Dear colleague,

Suppose your bead model of a polyethylene melt runs at 450 K with pairwise friction and noise. What happens to its temperature if you change one item at a time?

- **A.** Double the friction and keep the noise.
- **B.** Double the friction and rematch the noise.
- **C.** Multiply the noise amplitude by 1.1.
- **D.** Replace all hydrogen by deuterium.
- **E.** Change the distance dependence of the friction.

One condition, due to Español and Warren, answers all five.

## The condition

Take $N$ classical beads of equal mass $m$ in a periodic box, with total momentum $P=0$. The potential $U$ is translation invariant and gives the forces $F_i$. Write $v_i=p_i/m$, $v_{ij}=v_i-v_j$, and let $e_{ij}$ be the unit vector from bead $j$ to bead $i$, at distance $r_{ij}$. In continuous time,

$$dp_i=F_i\,dt+\sum_{j\ne i}\left[-\gamma w_D(r_{ij})(e_{ij}\cdot v_{ij})\,dt+\sigma w_R(r_{ij})\,dW_{ij}\right]e_{ij}.$$

The Wiener increments have variance $dt$, are independent for different pairs, and satisfy $dW_{ij}=dW_{ji}$. Since $e_{ij}=-e_{ji}$, each pair receives opposite kicks, so $P$ is conserved. The kicks lie along the line joining the beads, so they exert no net torque. For a free droplet with rotation-invariant $U$, angular momentum is therefore conserved too.

With $D_{ij}=e_{ij}\cdot(\partial_{p_i}-\partial_{p_j})$, the phase-space density obeys

$$\partial_t\rho=-\sum_i\left(v_i\cdot\partial_{r_i}+F_i\cdot\partial_{p_i}\right)\rho+\sum_{i<j}D_{ij}\left[\gamma w_D(e_{ij}\cdot v_{ij})\rho+\tfrac12\sigma^2w_R^2D_{ij}\rho\right].$$

Insert $\rho\propto\delta(P)\,e^{-H/kT}$, where $H$ is the kinetic energy plus $U$. The first sum vanishes because Hamiltonian motion conserves $H$ and $P$. Since $D_{ij}P=0$, the delta function passes through $D_{ij}$, and $D_{ij}\rho=-(e_{ij}\cdot v_{ij})\rho/kT$. What remains is

$$\partial_t\rho=\sum_{i<j}c_{ij}\left[\frac2m-\frac{(e_{ij}\cdot v_{ij})^2}{kT}\right]\rho,\qquad c_{ij}=\gamma w_D-\frac{\sigma^2w_R^2}{2kT}.$$

If every $c_{ij}$ is zero, the Gibbs density is stationary. The choice

$$w_D=w_R^2,\qquad \sigma^2=2\gamma kT$$

achieves this.

The converse also holds. If the right side vanishes for all velocities allowed by $P=0$, its quadratic part must vanish. That part contains velocity differences, so a uniform shift extends the statement to all velocities. The term mixing $v_i$ with $v_j$ comes from the pair $ij$ alone, hence $c_{ij}=0$ at every distance the beads can reach.

## Prediction by reasoning

I assume that, whenever the weights match, the melt converges to its Gibbs state at $P=0$. Its final temperature is then $T_\ast=\sigma^2/(2\gamma k)$.

**A.** The noise delivers the same power while the friction drains twice as much at a given temperature. The melt cools to half its absolute temperature.

**B.** The ratio $\sigma^2/\gamma$ is unchanged, so the temperature stays put. Both exchange processes are twice as strong, so a temperature disturbance initially decays faster.

**C.** Noise enters squared. The melt warms, and its absolute temperature is multiplied by the square of the amplitude factor.

**D.** Mass is absent from the condition. With $U$, $\gamma$ and $\sigma$ kept, the final temperature is unchanged. Heavier beads change velocity less for the same kick, so thermal exchange slows.

**E.** Let $w_R=1-r/r_c$ inside the cutoff $r_c$ and zero outside. Replace the matched $w_D=w_R^2$ by $w_D=w_R$. For $0<r<r_c$ the new friction is larger than the matched one, so the melt starts to cool. No new temperature repairs the mismatch, because $w_D/w_R^2$ now depends on distance.

The distance $r/r_c$ is varied in the plot, which shows the temperature at which $c_{ij}$ vanishes after each change, for an original temperature of 450 K and a noise factor of 1.1 in C. Changes A to D give level lines, so a single temperature suits all pairs. The line for E falls from the original temperature towards zero at the cutoff: each distance demands a temperature of its own.

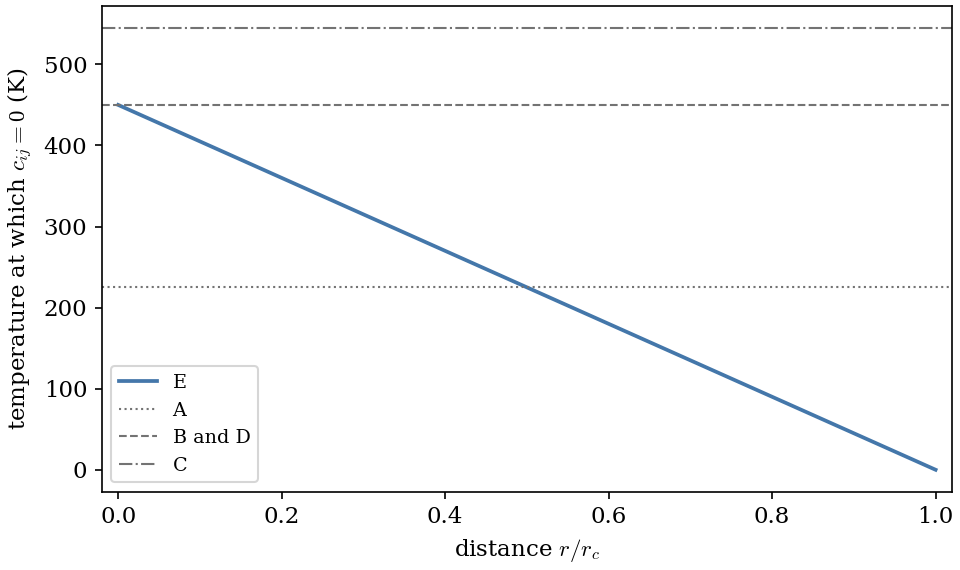

## Prediction by calculation

The initial slope follows from the energy balance. In a Gibbs state at temperature $T'$, the velocity difference $v_{ij}$ is uncorrelated with $P$. Both are Gaussian, so fixing $P$ leaves $\langle(e_{ij}\cdot v_{ij})^2\rangle=2kT'/m$. Friction removes the mean power $\gamma w_D\,2kT'/m$ from a pair, while the second-order term of Itô's rule adds $\sigma^2w_R^2/m$. The conservative forces do no mean work at that instant, since the velocities average to zero at every configuration.

Let $n=N/V$, with $V$ the box volume, and assume a uniform pair distribution. A shell of width $dr$ then contains $\tfrac12(N-1)n\,4\pi r^2dr$ pairs on average. The kinetic energy is $\tfrac32(N-1)kT'$, so

$$\frac{dT'}{dt}=\frac{2n}{3mk}\int_0^{r_c}4\pi r^2\left[\tfrac12\sigma^2w_R^2-\gamma w_DkT'\right]dr.$$

For the matched weights, $\int_0^{r_c}r^2(1-r/r_c)^2dr=r_c^3/30$, which gives

$$\frac{dT'}{dt}=\lambda(T_\ast-T'),\qquad \lambda=\frac{4\pi\gamma nr_c^3}{45\,m}.$$

This is the slope at the instant when the state is Gibbsian; it does not claim exponential relaxation afterwards.

For change E, the friction integral is $\int_0^{r_c}r^2(1-r/r_c)dr=r_c^3/12$. With $\lambda$ and $T$ denoting the original values,

$$\frac{dT'}{dt}=\frac52\lambda\left(\frac25T-T'\right).$$

At $T'=2T/5$ the net heat flow is zero, but the Gibbs state there is still not stationary: $c_{ij}$ does not vanish at all distances.

Now the numbers. I assume 4 CH₂ units per bead, a friction coefficient $\gamma=$ 60 amu/ps and $nr_c^3=$ 3. Atomic masses of 12.011 amu for carbon, 1.008 amu for hydrogen and 2.014 amu for deuterium give bead masses of 56.11 amu before deuteration and 64.16 amu after it. The original exchange rate is $\lambda=$ 0.896 ps⁻¹.

In the table, the exchange rate is the coefficient of $-T'$ in the slope equation. The initial slope is taken at $T'=$ 450 K, with the bead velocities in case D drawn for the new mass.

| Change | Final temperature (K) | Exchange rate (ps⁻¹) | Initial slope (K/ps) |
|---|---:|---:|---:|
| A: friction doubled | 225.0 | 1.79 | −403 |
| B: friction doubled, noise rematched | 450.0 | 1.79 | 0 |
| C: noise amplitude raised | 544.5 | 0.896 | 84.7 |
| D: deuterated | 450 | 0.783 | 0 |
| E: friction weight changed | no Gibbs state | 2.24 | −605 |

Thus A cools the melt by 225.0 K, while C warms it by 94.5 K. Deuteration lowers the exchange rate by 12.5 percent without moving the final temperature. Change E starts to cool the melt faster than A does, by a factor of 1.5.

These rates and slopes belong to the assumed bead model. The final temperatures in A to D need neither the assumed friction value nor the uniform pair distribution: they follow from the matched weights, the ratio $\sigma^2/\gamma$ and convergence to the Gibbs state.